\section{Dopant pile-up at an interstitial sink}

Consider boron in a silicon layer $0<x<L$ with an oxide interface at $x=0$. The supersaturation $s=C_I/C_I^*>0$, the interstitial concentration divided by its equilibrium value, is maintained constant in time. We take the layer to be isothermal, intrinsic, field-free and sealed to boron, with no interface trapping. Substitutional boron is immobile and moves by forming boron--interstitial pairs. Fluxes are positive away from the oxide.

\subsection*{Two cells}

Divide the layer into two cells of width $a=L/2$, with cell 1 adjoining the oxide. Cell $i$ holds substitutional boron at concentration $C_i$ and pairs at concentration $P_i$. Pairs form at rate $gs_i$, dissociate at rate $r$ and hop to the other cell $j$ at rate $w$:
\begin{equation}
\dot C_i=-gs_iC_i+rP_i,\qquad
\dot P_i=gs_iC_i-rP_i+w(P_j-P_i).
\end{equation}
A stationary state has $P_i=\kappa s_iC_i$, with $\kappa=g/r$, and $P_1=P_2$. Hence $C_i\propto1/s_i$ for any positive rates.

For the transient, take the limit of local equilibrium, $w/r\to0$, and dilute pairs, $\kappa s_i\to0$, at fixed $D^*=\kappa wa^2$. Then $P_i=\kappa s_iC_i$ throughout, and $C_i$ is the total boron concentration. Adding the two rate equations gives
\begin{equation}
a\dot C_1=-a\dot C_2=-J,\qquad
J=-D^*\,\frac{s_2C_2-s_1C_1}{a}.
\label{eq:cellflux}
\end{equation}
Starting from $C_1=C_2=C_0$, the solution is
\begin{align}
\frac{C_{1,2}}{C_0}&=1\pm\frac{s_2-s_1}{s_1+s_2}\left(1-e^{-t/\tau}\right),
\qquad \tau=\frac{a^2}{D^*(s_1+s_2)},\label{eq:cellsol}\\
J&=-\frac{D^*C_0}{a}(s_2-s_1)\,e^{-t/\tau}.
\end{align}
If the interface absorbs interstitials, so that $s_1<s_2$, then $C_1>C_2$ and $J<0$ for all $t>0$. Boron flows uphill, from the poorer cell into the richer one, while the pairs that carry it flow down their own gradient.

\subsection*{The continuous layer}

For a chain of cells with $a\to0$ at fixed $D^*$, Eq.~\eqref{eq:cellflux} becomes
\begin{equation}
J=-D^*\,\partial_x(sC),\qquad \partial_tC=-\partial_xJ.
\end{equation}
The flux runs uphill towards the sink wherever $0<-\partial_x\ln C<\partial_x\ln s$. Modes $sC=u(x)e^{-\lambda t}$ obey the Sturm--Liouville problem $D^*su''=-\lambda u$, with $u'=0$ at both faces. Multiplying by $u/s$ and integrating gives $\lambda\int u^2/s\,dx=D^*\int u'^2\,dx$, so every mode decays except that with constant $u$. Conservation of the dose $C_0L$ fixes the limit:
\begin{equation}
C_\infty(x)=\frac{C_0L}{s(x)\int_0^L dx'/s(x')}.
\label{eq:limit}
\end{equation}
This is the $1/s$ law of the two cells.

\subsection*{Numbers and comparison}

For a model layer at $800\,^\circ$C, assume $D^*=5 \times 10^{-17}$~cm$^2$/s, $L=40$~nm and a linear profile $s=1+bx$, rising from equilibrium at the oxide to an assumed deep excess $s_L=100$, so that $b=(s_L-1)/L$.

The cell centres have $s_1=25.75$ and $s_2=75.25$. Equation~\eqref{eq:cellsol} then gives $C_1\to1.49\,C_0$ and $C_2\to0.510\,C_0$, with $\tau=792$~s.

Equation~\eqref{eq:limit} gives $C_\infty=C_0(s_L-1)/(s\ln s_L)$. This equals $21.5\,C_0$ at the interface, and its average over cell 1 is
\begin{equation}
\bar C_1=2C_0\,\frac{\ln[(1+s_L)/2]}{\ln s_L}=1.70\,C_0.
\end{equation}
The derivative $u'$ satisfies Bessel's equation of order zero in $k\sqrt{s}$, where $\lambda=D^*b^2k^2/4$. The boundary conditions require
\begin{equation}
J_0(k)\,Y_0(k\sqrt{s_L})-Y_0(k)\,J_0(k\sqrt{s_L})=0,
\end{equation}
with $J_0$ and $Y_0$ the Bessel functions. The smallest positive root, $k=0.331$, gives the longest relaxation time, $1/\lambda=1190$~s.

With centre values of $s$, the two cells thus give a smaller pile-up and a faster relaxation than the continuous layer. By Eq.~\eqref{eq:limit}, each cell average of $C_\infty$ is proportional to the cell average of $1/s$. Choosing $s_i$ as the harmonic mean of $s$ over cell $i$, here $s_1=12.6$ and $s_2=72.5$, therefore makes the stationary two-cell concentrations equal to the continuum averages for any profile.

How much of the pile-up can two cells capture? The plot shows the stationary concentration against depth for the linear profile with $s_L=100$, where $C_\infty$ falls from $21.5\,C_0$ at the oxide to $0.215\,C_0$ at $x=L$. Harmonic means raise the step in cell 1 from $1.49\,C_0$ to the continuum average of $1.70\,C_0$, but neither choice of $s_i$ resolves the narrow peak at the interface.

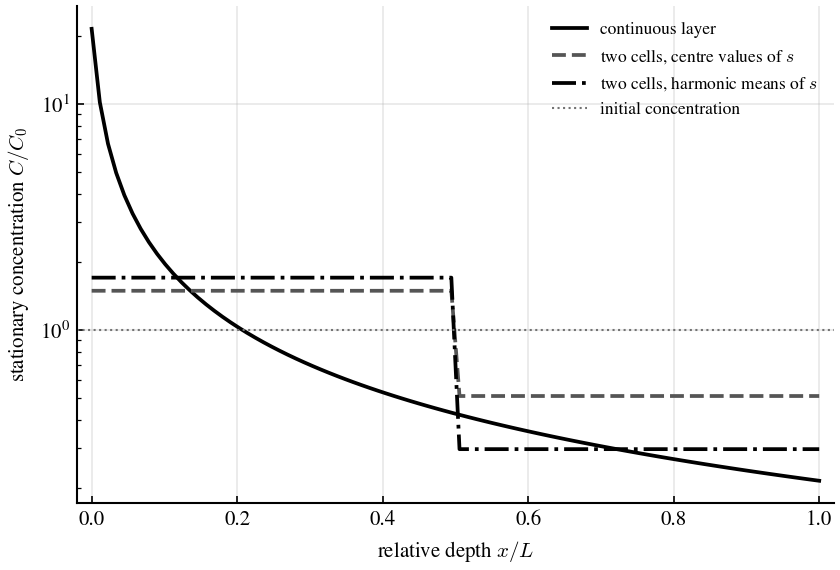

